## Appendix: Sticky dissociative electron transfer in a chain of problems

### Conventions and premises

A molecule RCl takes up one electron and its bond breaks in the same step,

$$\mathrm{RCl}+e^-\rightarrow \mathrm{R}^\bullet+\mathrm{Cl}^- .$$

Two coordinates describe the system. The length of the breaking bond is $y$, with the value $y_R$ at the reactant minimum. The solvent polarisation is measured by a charge variable $X$, which is 0 for solvent in equilibrium with the reactant and 1 for solvent in equilibrium with the products. The reactant free-energy surface is

$$G_R=D_R\left[1-e^{-\beta(y-y_R)}\right]^2+\lambda_0X^2 ,$$

where $D_R$ is the depth of the reactant Morse well, $\beta$ its shape factor and $\lambda_0$ the solvent reorganisation energy. Energies are per molecule and are counted from the reactant minimum.

The product surface is

$$G_P=\Delta G^0+V_P(y)+\lambda_0(1-X)^2 ,\qquad V_P(\infty)=0 .$$

Thus $\Delta G^0$ refers to **separated** fragments in equilibrated solvent. It is identified with the standard free energy of the reaction, and work terms are set to zero. The solvent energy $\lambda_0$ is taken as independent of $y$. The barrier $\Delta G^*$ is the height of the lowest crossing of the two surfaces, without a correction for electronic splitting.

The fragments attract each other through a Morse well of depth $D_P$, with $0<D_P<D_R$. The case without attraction is the limit $D_P\to0$.

### Problem 1. The product curve

The fragment interaction is

$$V_P=D_P\left\{\left[1-e^{-\beta(y-y_P)}\right]^2-1\right\},$$

with the same $\beta$ as the reactant. Its repulsive term, the one in $e^{-2\beta y}$, equals that of the reactant. Find $y_P$, and write $V_P$ in terms of $u=e^{-\beta(y-y_R)}$.

**Solution.** Expanding the square gives

$$V_P=D_Pe^{-2\beta(y-y_P)}-2D_Pe^{-\beta(y-y_P)} .$$

The reactant's repulsive term is $D_Ru^2$. Equality of the two repulsive terms requires $D_Pe^{2\beta y_P}=D_Re^{2\beta y_R}$, hence

$$y_P=y_R+\frac{1}{2\beta}\ln\frac{D_R}{D_P} .$$

Since $D_P<D_R$, the product minimum lies at a longer distance than the reactant minimum. The same condition gives $e^{-\beta(y-y_P)}=u\sqrt{D_R/D_P}$, so that

$$V_P=D_Ru^2-2\sqrt{D_RD_P}\,u .$$

The attraction therefore grows as the square root of $D_P$ at a fixed bond length. For $D_P\to0$ the purely repulsive curve $D_Ru^2$ remains.

### Problem 2. Two paraboloids of equal curvature

Introduce $q=\sqrt{D_R}\,(1-u)$ and $s=\sqrt{\lambda_0}\,X$. Show that both surfaces are paraboloids in $(q,s)$, and find the total reorganisation energy $\lambda$, defined as the height of $G_P$ at the reactant minimum above the minimum of $G_P$.

**Solution.** The reactant surface becomes $G_R=q^2+s^2$. For the product, completing the square gives

$$V_P=\left(\sqrt{D_R}\,u-\sqrt{D_P}\right)^2-D_P .$$

Because $\sqrt{D_R}\,u=\sqrt{D_R}-q$, this is $V_P=(q-q_P)^2-D_P$ with $q_P=\sqrt{D_R}-\sqrt{D_P}$. Hence

$$G_P=\Delta G^0-D_P+(q-q_P)^2+\left(s-\sqrt{\lambda_0}\right)^2 .$$

The minimum of $G_P$ has the height $\Delta G^0-D_P$, which is the free energy of the bound fragment pair in this model. At the reactant minimum $q=s=0$, and the height above the product minimum is

$$\lambda=\left(\sqrt{D_R}-\sqrt{D_P}\right)^2+\lambda_0
=D_R\left(1-\sqrt{D_P/D_R}\right)^2+\lambda_0 .$$

The attraction thus enters twice: it lowers the product minimum by $D_P$, and it brings the two minima closer together along $q$.

### Problem 3. The barrier

Find the lowest crossing of the two surfaces for $|\Delta G^0-D_P|<\lambda$, and show that it is the barrier between the minima.

**Solution.** Let $\mathbf r=(q,s)$ and $\mathbf d=(q_P,\sqrt{\lambda_0})$, so that $\mathbf d\cdot\mathbf d=\lambda$. Setting $G_R=G_P$ cancels the quadratic terms and leaves a straight line,

$$\mathbf r\cdot\mathbf d=\tfrac12\left(\lambda+\Delta G^0-D_P\right).$$

On this line the energy is $\mathbf r\cdot\mathbf r$. The Cauchy–Schwarz inequality gives $\mathbf r\cdot\mathbf r\ge(\mathbf r\cdot\mathbf d)^2/\lambda$, with equality for $\mathbf r=\theta\mathbf d$. The lowest crossing is therefore at

$$\theta=\frac12\left(1+\frac{\Delta G^0-D_P}{\lambda}\right),\qquad \Delta G^*=\lambda\theta^2 .$$

With the intrinsic barrier $\Delta G_0^*=\lambda/4$ this reads

$$\boxed{\;\Delta G^*=\Delta G_0^*\left(1+\frac{\Delta G^0-D_P}{4\Delta G_0^*}\right)^2,\qquad
\Delta G_0^*=\frac{\left(\sqrt{D_R}-\sqrt{D_P}\right)^2+\lambda_0}{4}\;}$$

The stated range means $0<\theta<1$. The minima $\mathbf r=0$ and $\mathbf r=\mathbf d$ then lie on opposite sides of the line, so each path between them crosses it at an energy of at least $\Delta G^*$. The straight path attains this bound: its energy rises as $G_R$ up to the crossing and falls as $G_P$ behind it. Along this path $0\le q\le q_P<\sqrt{D_R}$, which corresponds to finite bond lengths.

### Problem 4. Transfer coefficient and effect of the attraction

Find $\alpha=\partial\Delta G^*/\partial\Delta G^0$ at fixed $D_P$. Then find how $\Delta G^*$ changes with $D_P$ at fixed $\Delta G^0$, $D_R$ and $\lambda_0$.

**Solution.** Since $\lambda$ does not depend on $\Delta G^0$,

$$\alpha=2\lambda\theta\,\frac{\partial\theta}{\partial\Delta G^0}=\theta .$$

For the second part put $w=\sqrt{D_P}$ and $N=\lambda+\Delta G^0-D_P$, so that $\Delta G^*=N^2/(4\lambda)$ and $N=2\lambda\theta$. The terms in $w^2$ cancel in $N$:

$$N=D_R+\lambda_0+\Delta G^0-2\sqrt{D_R}\,w .$$

With $dN/dw=-2\sqrt{D_R}$ and $d\lambda/dw=-2(\sqrt{D_R}-w)$,

$$\frac{d\Delta G^*}{dw}=\frac{N}{2\lambda}\frac{dN}{dw}-\frac{N^2}{4\lambda^2}\frac{d\lambda}{dw}
=-2\sqrt{D_R}\;\theta\left[1-\theta\left(1-\frac{w}{\sqrt{D_R}}\right)\right].$$

For $0<\theta<1$ both factors are positive, and the barrier falls as the well deepens. To first order in $w$,

$$\Delta G^*\approx\Delta G^*_{d}-2\theta_d(1-\theta_d)\sqrt{D_RD_P} ,$$

where the subscript $d$ marks the limit $D_P\to0$, with $\lambda_d=D_R+\lambda_0$ and $\theta_d=\tfrac12(1+\Delta G^0/\lambda_d)$. The leading change is proportional to $\sqrt{D_P}$.

### Problem 5. A model polychlorinated ethane in acetonitrile

Let R be a polychlorinated ethyl group, and let RCl be reduced at an electrode in acetonitrile. The model parameters are assumed: $D_R=$ 3.0 eV, $D_P=$ 0.10 eV, $\lambda_0=$ 1.0 eV, and a standard potential $E^0=$ −0.5 V for RCl/(R$^\bullet$ + Cl$^-$) against a fixed reference. The electron comes from the Fermi level, and the full potential difference acts on the reaction, so that

$$\Delta G^0=e\,(E-E^0),$$

with $e$ the positive elementary charge. Find the barrier at $E=$ −1.5 V, and compare it with the limit $D_P\to0$. By what factor does the attraction change the rate constant at 298 K, if $k=A\exp(-\Delta G^*/k_BT)$ with the same $A$ in both cases?

**Solution.** The driving force is $\Delta G^0=$ −1.00 eV. Problems 2 to 4 give:

| Quantity | With attraction | Limit $D_P\to0$ |
|---|---|---|
| $\lambda$ (eV) | 3.00 | 4.00 |
| $\Delta G_0^*$ (eV) | 0.751 | 1.00 |
| $\Delta G^*$ (eV) | 0.302 | 0.562 |
| $\alpha$ | 0.317 | 0.375 |

In both columns $\theta=\alpha$ lies between 0 and 1, as Problem 3 requires. The barrier falls by 0.261 eV, which multiplies the rate constant by 2.56 × 10⁴. The first-order expression of Problem 4 gives a fall of 0.257 eV.

The fall can be split into two steps. Lowering the product minimum by $D_P$ while $\lambda$ stays at $\lambda_d$ reduces the barrier by 0.0369 eV. Reducing $\lambda$ afterwards to its value with attraction contributes the remaining 0.224 eV. Taken in this order, the smaller reorganisation energy accounts for the larger part of the effect in this model.

### Problem 6. Shift of the reduction potential

For the same model, find the electrode potential at which the barrier equals $G=$ 0.40 eV, with the attraction and in the limit $D_P\to0$.

**Solution.** For $0<\theta<1$ the positive root of $\Delta G^*=\lambda\theta^2=G$ applies, which gives $\lambda+\Delta G^0-D_P=2\sqrt{\lambda G}$. Therefore

$$E=E^0+\frac{D_P-\lambda+2\sqrt{\lambda G}}{e} .$$

The condition $\theta<1$ is met because $G<\lambda$. The potential is −1.21 V with the attraction and −1.97 V without it. Subtracting the two expressions, and using $D_P-\lambda+\lambda_d=2\sqrt{D_RD_P}$, gives the shift

$$\Delta E=\frac{2}{e}\left[\sqrt{D_RD_P}-\sqrt{G}\left(\sqrt{\lambda_d}-\sqrt{\lambda}\right)\right],$$

which is 0.758 V. The attraction moves the reduction to a less negative potential. In this model a well of 0.10 eV shifts the potential by more than $D_P/e$, because the well also reduces the reorganisation energy.

Setting $\Delta G^*=G$ amounts to cutting the two barrier curves with a horizontal line, as the plot of $\Delta G^*$ against $E$ shows for $D_R=$ 3.0 eV, $\lambda_0=$ 1.0 eV and $E^0=$ −0.5 V, with $D_P=$ 0.10 eV for the curve with attraction. That curve lies below the one for $D_P\to0$ over the whole range shown, and the horizontal distance between their intersections with the line is the shift $\Delta E$.

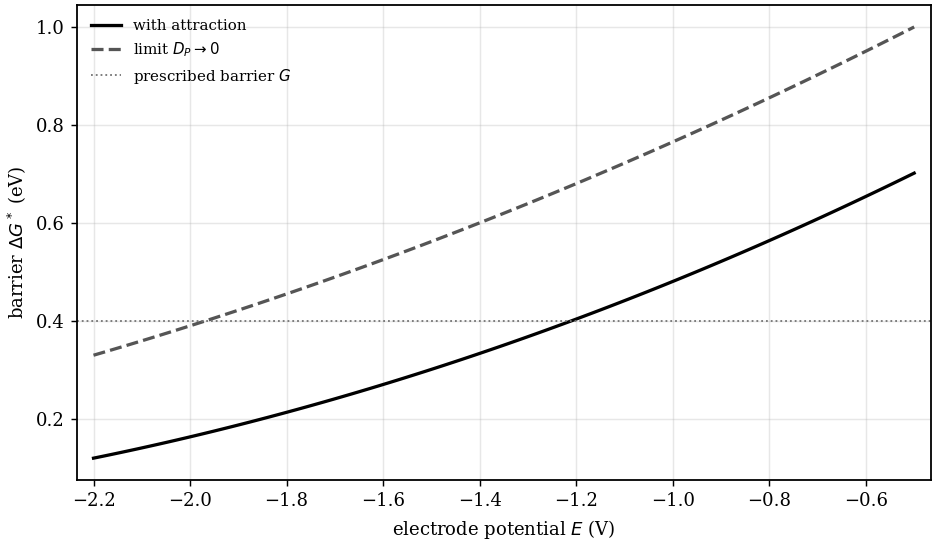

